A harmonic oscillator with states $|0\rangle, |1\rangle, |2\rangle,\dots$ is given a nonlocal potential of strength $\lambda$ that acts only on one state, $|\chi\rangle$, a mixture of $|0\rangle$ and $|2\rangle$. By parity, $|1\rangle$ and its energy stay as they were; the ground state $|g\rangle$ may change. For a local potential, the position element times the gap (black) would equal the scaled momentum element (gold). Here the two differ by

$$\langle g|[x,V_{NL}]|1\rangle=-\lambda\,\langle g|\chi\rangle\langle\chi|x|1\rangle .$$

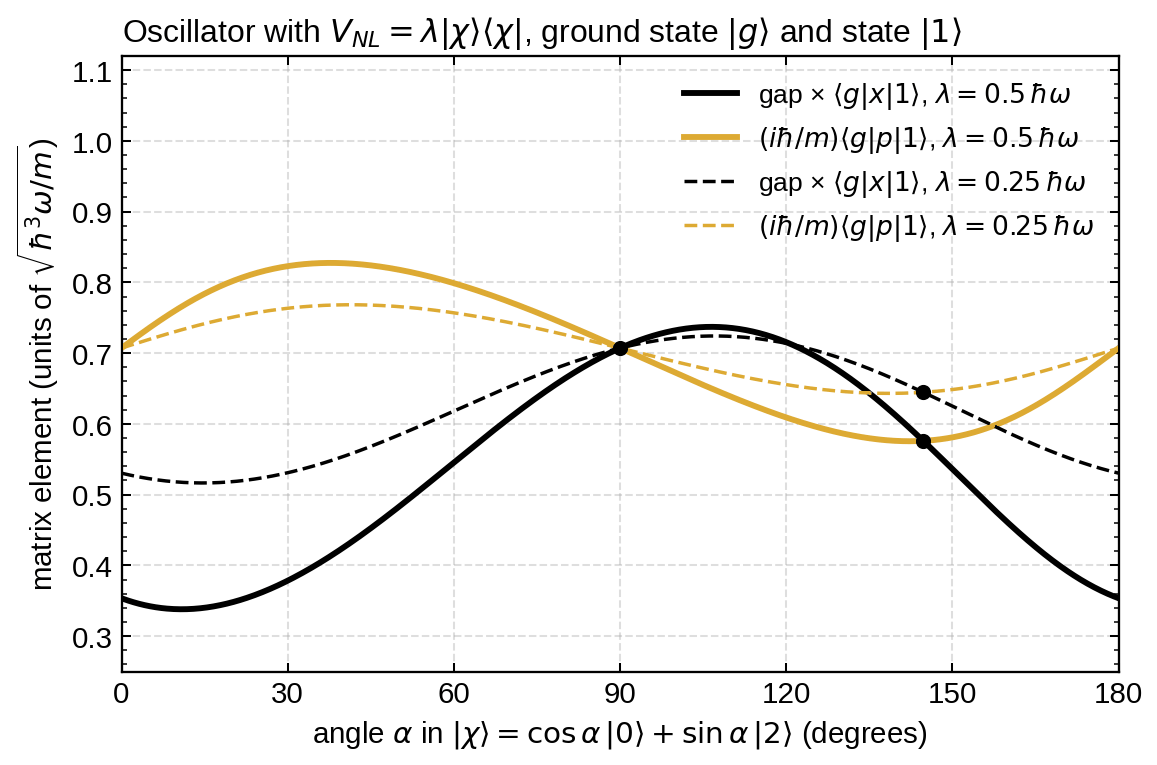

**Task.** The dots mark where black and gold agree at the same $\lambda$: at one height at 90°, at two heights near 145°. One angle belongs to condition A, the other to condition B:

- **A:** $|\chi\rangle$ is orthogonal to the ground state, $\langle g|\chi\rangle=0$.
- **B:** $|\chi\rangle$ is orthogonal to $x|1\rangle$, $\langle\chi|x|1\rangle=0$.

Assign them from the curves alone, without calculating an overlap.

**Reasoning.** Ask what each condition implies when $\lambda$ changes.

Under A, $V_{NL}|g\rangle=0$. The ground state does not feel the potential, so its energy and both matrix elements keep their unperturbed values. Solid and dashed curves must then all pass through one point, at $1/\sqrt2\approx0.71$. This happens at 90°, so **the single dot is A**.

Near 145° black still meets gold for each $\lambda$, but the solid pair meets lower than the dashed pair. The ground state therefore does feel the potential, which rules out A. **The two stacked dots are B.** They share one angle because B contains only $|\chi\rangle$ and $x|1\rangle$, neither of which depends on $\lambda$.

**How much has changed at B?** Take the lower dot, at about 0.58. Write $|g\rangle\approx|0\rangle+\theta|2\rangle$ with small $\theta$. In oscillator units the momentum element is about $0.71-\theta$ and the position element about $0.71+\theta$; the admixture enters with opposite signs. Hence $\theta\approx0.13$, the position element is about $0.84$, and the gap is

$$\frac{0.58}{0.84}\,\hbar\omega\approx0.7\,\hbar\omega .$$

The gap has lost about 30%, yet the two routes agree exactly. Their agreement for one transition is thus no evidence that a nonlocal potential leaves the states alone.

**A decoy.** At 0° and 180° the gold curves also return to 0.71, but the black ones do not. There $|\chi\rangle$ is $|0\rangle$ up to a sign: the ground state keeps its form while its energy rises by $\lambda$. The momentum element misses this shift, and the black curves show it through the smaller gap. An unchanged momentum element alone therefore does not identify A; all four curves have to meet.